# A misfit dislocation compared with a string on a constant brake

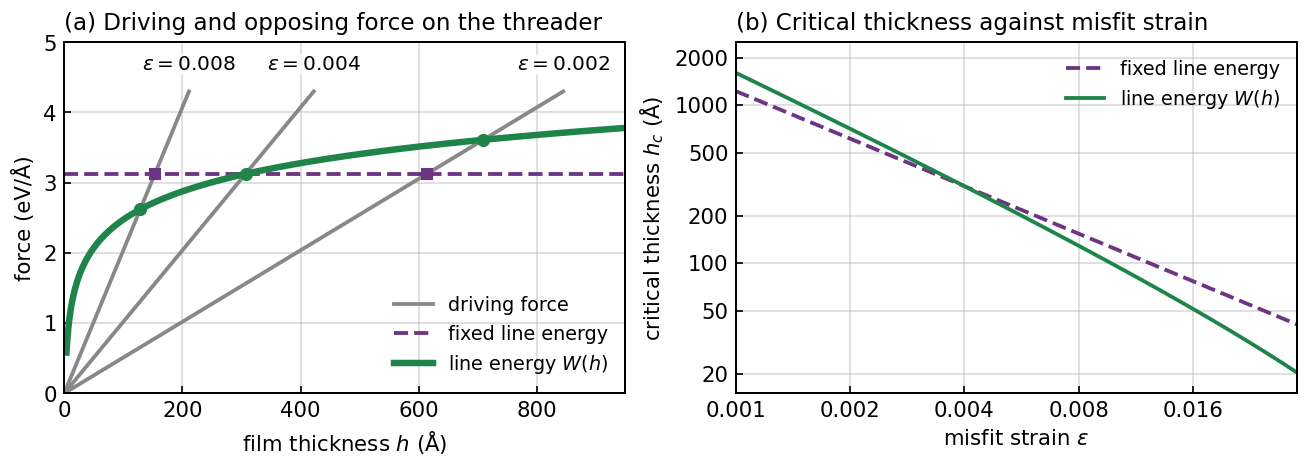

Pull a string off a reel whose brake drags with a constant force. Every extra centimetre costs the same energy, and the string starts to run once your pull exceeds the drag.

A dislocation that threads a strained film poses a similar problem. The case here is silicon-germanium compressed on (001) silicon, treated with isotropic elasticity and round model parameters. As the threading segment glides sideways, it pays out a straight misfit dislocation along the interface. The misfit stress pulls on the segment over the whole film thickness $h$, so the pull grows in proportion to $h$ and to the strain $\varepsilon$ (grey lines in panel a). The drag is the energy per length of the new line. Where pull and drag cross lies the critical thickness $h_c$, above which an existing threader can run if lattice friction is ignored.

## What carries over

If the line had a fixed energy, it would be the string exactly. That is the purple dashed drag, set to agree with the dislocation at $\varepsilon=0.004$. Doubling the strain then halves $h_c$, so $h_c\propto 1/\varepsilon$.

## What changes

The dislocation's brake depends on the film. A free surface cuts off the line's elastic field, so a line closer to the surface costs less. Its energy per length is

$$W(h)=K\left[\ln(h/b)+1\right],$$

with $K=0.58$ eV/Å and Burgers length $b=3.8$ Å. The 1 stands for the core energy and other constant terms, which elasticity doesn't fix. The thicknesses therefore belong to this model and don't predict those of a particular film.

To see what this does, start at the purple square on the line for $\varepsilon=0.008$, where the string would settle. Drop vertically to the green curve: in a film this thin, the drag is smaller than the string's. Move left at that height to the grey line, which gives a smaller thickness. There the drag is smaller again, so drop to green once more, and go left again. The staircase closes in on the green circle.

On the line for $\varepsilon=0.002$ the same staircase climbs to the right, because a thicker film makes the line dearer. The green circles end up farther apart than the squares: the outer two squares differ by a factor of 4 in thickness, the outer two circles by about 5.5.

## The staircase as a formula

Near a crossing, each stair is shorter than the one before by the ratio of two slopes, green to grey. The green slope is $K/h_c$. The grey line starts at the origin and reaches $W(h_c)$ at the crossing, so its slope is $W(h_c)/h_c$. The ratio is

$$p=\frac{K}{W(h_c)}.$$

For a small change of strain, the string's response is thus multiplied by $1+p+p^2+\dots=1/(1-p)$, and

$$\frac{d\ln h_c}{d\ln\varepsilon}=-\frac{1}{1-p}.$$

Divide 0.58 by the height of the middle green circle and you get $p\approx0.19$, hence an exponent of about $-1.23$ instead of the string's $-1$. This is the local slope of the green curve in panel b where it crosses the dashed one. Farther right, $W$ is smaller and $p$ larger, so the green curve bends downwards. At its right end, however, $h_c$ is only about five Burgers lengths, and the continuum description is becoming doubtful.

## Does the string return at small strain?

Its exponent does, very slowly. For the exponent to reach $-1.1$, $p$ must fall to $1/11$. That requires $\ln(h_c/b)=10$, or a film about 8 µm thick, far beyond the range drawn.

Its thickness doesn't. At a given strain, the ratio of the dislocation's $h_c$ to the string's equals the ratio of their line energies, and $W$ keeps growing with $h$. Towards the left of panel b the two curves therefore become more nearly parallel while the gap between them still widens. A constant line energy can be matched to the dislocation at one strain, but the match doesn't last, even in the limit where both follow almost the same power law.